# Growth rate from impingement flux and reactive sticking coefficient: margin comments

**The growth law.** A precursor of molecular mass $m$ has partial pressure $P$ at a flat film surface, where the gas temperature is $T$. A small fraction $s$ of the arriving molecules reacts, and each reacted molecule adds $a$ atoms to a film of atomic density $N$. The film then thickens at the rate

$$G=\frac{a\,s\,P}{N\sqrt{2\pi m kT}} ,$$

with $k$ the Boltzmann constant. The comments below supply the steps from the premises to this law.

## 1. "A fraction $s$ reacts": a fraction of what?

Let $J$ be the number of precursor molecules that strike unit area in unit time. A molecule that returns to the gas and strikes again is counted again. Of these arrivals, let $R_s$ per unit area and time react for good, and let $J_r$ leave again as intact precursor. If $c$ is the number of intact precursor molecules held on unit area, conservation of molecules gives

$$\frac{dc}{dt}=J-R_s-J_r .$$

The first premise is a steady surface, $dc/dt=0$. The reactive sticking coefficient is defined as $s=R_s/J$, so that

$$R_s=sJ,\qquad J_r=(1-s)J .$$

A molecule that adsorbs, stays for a while and desorbs intact belongs to $J_r$. The coefficient $s$ is therefore a probability of reaction per arrival, and it differs from the probability of being adsorbed whenever some adsorbed molecules desorb intact.

## 2. "The molecules are Maxwellian": which ones?

The second premise concerns the arriving molecules alone. Let $u$ be the velocity component towards the film. For $u>0$ the velocity distribution at the wall is

$$f(\mathbf v)=n_i\left(\frac{m}{2\pi kT}\right)^{3/2}e^{-m v^2/2kT}.$$

The amplitude $n_i$ is the density that the gas would have if the same formula held for all directions. It isn't yet the actual density $n$, because nothing has been said about the molecules that move away from the film.

The third premise concerns those molecules: the ones that return have taken up the temperature $T$ of the wall and leave with the same Maxwellian form, but with their own amplitude $n_r$. Comment 5 finds $n_r$.

Both distributions belong to the precursor. A carrier gas has its own distribution, which does not enter the count of precursor arrivals. This is why $P$ is a partial pressure and $m$ is the mass of the precursor molecule.

## 3. "Hence the flux": the missing integral

Consider molecules with velocity near $\mathbf v$. Those that strike an area $dA$ within a time $dt$ start in a slanted cylinder with base $dA$ and height $u\,dt$. Its volume is $u\,dA\,dt$, so they contribute $u f(\mathbf v)\,d^3v$ to the flux. Collisions inside the cylinder do not change this count: the probability that a given molecule collides during $dt$ is proportional to $dt$ and vanishes as $dt\to0$. What enters is the distribution at the wall itself, and $T$ is the temperature in that distribution.

Summing over all arriving velocities,

$$J=\int_{u>0}u f(\mathbf v)\,d^3v .$$

Each of the two components parallel to the surface gives

$$\int_{-\infty}^{\infty}e^{-mw^2/2kT}\,dw=\sqrt{\frac{2\pi kT}{m}} ,$$

which cancels one factor $(m/2\pi kT)^{1/2}$. One such factor remains for the normal component:

$$J=n_i\sqrt{\frac{m}{2\pi kT}}\int_0^\infty u\,e^{-mu^2/2kT}\,du .$$

The exponential has the derivative $-(mu/kT)\,e^{-mu^2/2kT}$, so the last integral equals $kT/m$. Therefore

$$J=n_i\sqrt{\frac{kT}{2\pi m}} .$$

## 4. "One quarter of density times mean speed": where the quarter comes from

The mean speed of a full Maxwellian is

$$\bar v=4\pi\left(\frac{m}{2\pi kT}\right)^{3/2}\int_0^\infty v^3e^{-mv^2/2kT}\,dv=\sqrt{\frac{8kT}{\pi m}} .$$

Comparison with comment 3 gives $J=n_i\bar v/4$. The quarter is a product of two halves.

- The arriving molecules have the density $n_i/2$, since $u>0$ covers half of the directions.
- Their directions fill a hemisphere evenly and independently of speed. With $\theta$ the angle from the surface normal, the mean of $\cos\theta$ is

$$\frac{\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta}{\int_0^{\pi/2}\sin\theta\,d\theta}=\frac12 .$$

Their mean normal speed is thus $\bar v/2$, and $(n_i/2)(\bar v/2)=n_i\bar v/4$.

## 5. "Use the ideal-gas law": with which density?

The partial pressure at the surface is $P=nkT$, where $n$ is the actual density there and includes arriving and returning molecules. The returning flux follows from the integral of comment 3 with $n_r$ in place of $n_i$:

$$J_r=n_r\sqrt{\frac{kT}{2\pi m}} .$$

Since $J_r=(1-s)J$, it follows that $n_r=(1-s)n_i$. Each group fills half of velocity space, so

$$n=\frac{n_i}{2}+\frac{n_r}{2}=n_i\left(1-\frac s2\right).$$

One may instead define the pressure as the flux of normal momentum. The arriving group carries

$$\int_{u>0}m u^2 f\,d^3v=\frac{n_i kT}{2},$$

and the returning group carries $(1-s)n_ikT/2$. Their sum is $n_ikT(1-s/2)=nkT$. Under the present premises the two readings of $P$ agree for every $s$.

Now insert $n_i=P/[kT(1-s/2)]$ into the flux:

$$J=\frac{1}{1-s/2}\,\frac{P}{\sqrt{2\pi mkT}} .$$

The familiar expression $P/\sqrt{2\pi mkT}$ is the limit $s\to0$, in which as many molecules leave as arrive. At a given $P$, a reacting surface receives a larger flux. Fewer molecules return, so the arriving ones must make up a larger share of the density.

## 6. "Divide by the density of the film": the atom balance

The fourth premise is that each reacted molecule adds $a$ atoms to the film, and that no other process adds or removes film atoms. If fragments of some reacted molecules escape with film atoms, $a$ is the average number that stays.

In a time $dt$ an area $A$ of the film gains the volume $A\,G\,dt$, which holds $N A\,G\,dt$ atoms. The surface reaction supplies $a\,sJ A\,dt$ atoms. Equating the two,

$$G=\frac{a\,s\,J}{N}=\frac{1}{1-s/2}\,\frac{a\,s\,P}{N\sqrt{2\pi mkT}} .$$

For small $s$ the first factor tends to 1, and the growth law stated at the head remains:

$$\boxed{G=\frac{a\,s\,P}{N\sqrt{2\pi mkT}}}$$

The numbers $a$ and $N$ must count the same kind of atom. For a germanium film from germane, $\mathrm{GeH_4}$, both count germanium, and $a=1$. From digermane, $\mathrm{Ge_2H_6}$, $a=2$ if both germanium atoms stay.

The units confirm the form. The quotient $P/\sqrt{2\pi mkT}$ has the unit $\mathrm{m^{-2}\,s^{-1}}$, and division by $N$ in $\mathrm{m^{-3}}$ leaves $\mathrm{m\,s^{-1}}$.

## 7. "For small $s$": what the condition buys

The boxed rate is $(1-s/2)$ times the rate with the full factor. It is therefore too low by the fraction $s/2$.

The same factor matters when $s$ is inferred from a growth rate. Solving the boxed law for $s$ gives an apparent coefficient $s_{\rm app}$, which is related to the reaction probability by

$$s_{\rm app}=\frac{s}{1-s/2},\qquad s=\frac{s_{\rm app}}{1+s_{\rm app}/2} .$$

At $s=2/3$ the apparent coefficient is 1, and at $s=1$ it is 2. An apparent coefficient between 1 and 2 thus does not contradict the meaning of $s$ as a probability. It shows that the small-$s$ law was applied outside its condition.

Solving the boxed law for $s$ gives the apparent coefficient $s_{\rm app}$, plotted here against the reaction probability $s$ together with the small-$s$ limit $s_{\rm app}=s$. The two curves merge at small $s$ and separate as $s$ grows; the apparent coefficient passes 1 at $s=2/3$ and reaches 2 at $s=1$. The relation contains no other parameter, so the curve is the same for every precursor and temperature under the present premises.

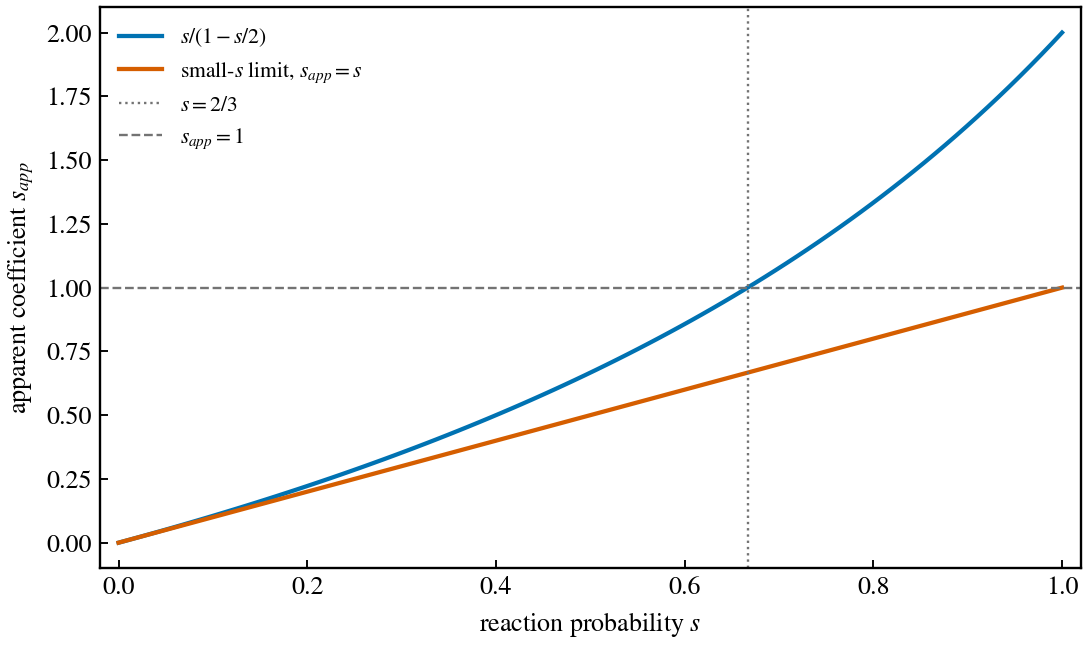

## 8. "The surface is at rest": but the film grows

The flux was counted on a fixed plane, while the surface advances into the gas at speed $G$. To find the effect, let the Maxwellian of comment 2 be at rest relative to the substrate and extend it to the slow molecules that the surface overtakes. With $f_u$ the distribution of $u$ alone, the flux on the moving surface is

$$J(G)=\int_{-G}^{\infty}(u+G)f_u\,du .$$

Differentiate with respect to $G$. The boundary term vanishes because $u+G=0$ at the lower limit, so

$$\left.\frac{dJ}{dG}\right|_{G=0}=\int_0^\infty f_u\,du=\frac{n_i}{2} .$$

To first order the flux rises by $n_iG/2$. Relative to $n_i\bar v/4$ this is

$$\frac{2G}{\bar v}=\frac{a\,s\,n_i}{2N} ,$$

where the last step uses $G=asJ/N$ and $J=n_i\bar v/4$. The correction is set by the ratio of gas density to film density, with the further factor $as/2$.

## 9. "$s$ is a number": if the reaction depends on impact energy

Suppose that the reaction probability $\sigma$ depends on the velocity of impact. The definition $s=R_s/J$ then gives

$$s=\frac{\int_{u>0}u\,\sigma f\,d^3v}{\int_{u>0}u f\,d^3v} .$$

This is an average over arrivals. It carries the weight $u$, which an average over the molecules present in the gas lacks.

Take a model in which $\sigma=s_0$ if the normal energy $mu^2/2$ exceeds a threshold $E$, and $\sigma=0$ otherwise. The integral of comment 3, started at $u=\sqrt{2E/m}$, gives

$$s=s_0\,e^{-E/kT} .$$

Without the weight $u$ the result would be $s_0\,\mathrm{erfc}\sqrt{E/kT}$. This is smaller for $E>0$, because the weight $u$ favours the fast molecules. In this model the plain Arrhenius form with a constant prefactor results from averaging over the flux.

## 10. "$G$ is proportional to $P$ and to $T^{-1/2}$": what is held fixed?

Both proportionalities presuppose a constant $s$. If $s$ changes with pressure, for instance because adsorbed species block the surface, the boxed law gives at fixed $T$, $a$ and $N$

$$\frac{\partial\ln G}{\partial\ln P}=1+\frac{\partial\ln s}{\partial\ln P} .$$

For the temperature, take $s=s_0e^{-E/kT}$ with constant $s_0$, $E$, $a$ and $N$, and write $\beta=1/kT$. Define the apparent activation energy of growth as $E_G=-\partial\ln G/\partial\beta$. At fixed $P$ the rate varies as $\beta^{1/2}e^{-\beta E}$, so

$$E_G=E-\frac{kT}{2}\qquad(\text{fixed }P).$$

At fixed gas density, $P=n/\beta$ and the rate varies as $\beta^{-1/2}e^{-\beta E}$, so

$$E_G=E+\frac{kT}{2}\qquad(\text{fixed }n).$$

The two experiments differ by $kT$ in their apparent activation energy, although the surface reaction is the same.

## 11. "With molar quantities": where Avogadro's number goes

Let $M=N_{\rm A}m$ be the molar mass, $R=N_{\rm A}k$ the gas constant and $C=N/N_{\rm A}$ the amount of film atoms per volume. Then $\sqrt{2\pi MRT}=N_{\rm A}\sqrt{2\pi mkT}$, and the boxed law becomes

$$G=\frac{a\,s\,P}{C\sqrt{2\pi MRT}} .$$

The quotient $P/\sqrt{2\pi MRT}$ is a flux in moles. It must be divided by the molar density $C$; division by $N$ would make the rate too small by the factor $N_{\rm A}$.

## 12. Numbers: germanium from germane

The gas at the wall has a temperature of 400 °C, or 673.15 K, and the partial pressure of germane at the surface is 1 Pa. The molecular mass is 76.66 amu, and $a=1$. Two parameters are assumed: a reactive sticking coefficient $s=$ 0.001 and a film density $N=$ 4.4 × 10²² cm⁻³. The growth rate found here is therefore that of a model film.

**Arrivals.** For small $s$ the impingement flux is

$$J=\frac{P}{\sqrt{2\pi mkT}} ,$$

which gives 1.16 × 10¹⁸ cm⁻² s⁻¹.

**Reactions.** Multiplication by $s$ gives 1.16 × 10¹⁵ cm⁻² s⁻¹ reacted molecules, and the same number of deposited germanium atoms.

**Corrections.** The small-$s$ law is too low by the fraction $s/2$, here 5 × 10⁻⁴. The advance of the surface changes the flux by the fraction $2G/\bar v$, here 1.2 × 10⁻¹², which is the smaller of the two.

**Growth rate.** Division of the deposited flux by $N$ gives $G=$ 0.264 nm/s, so that the model film gains 15.8 nm in one minute.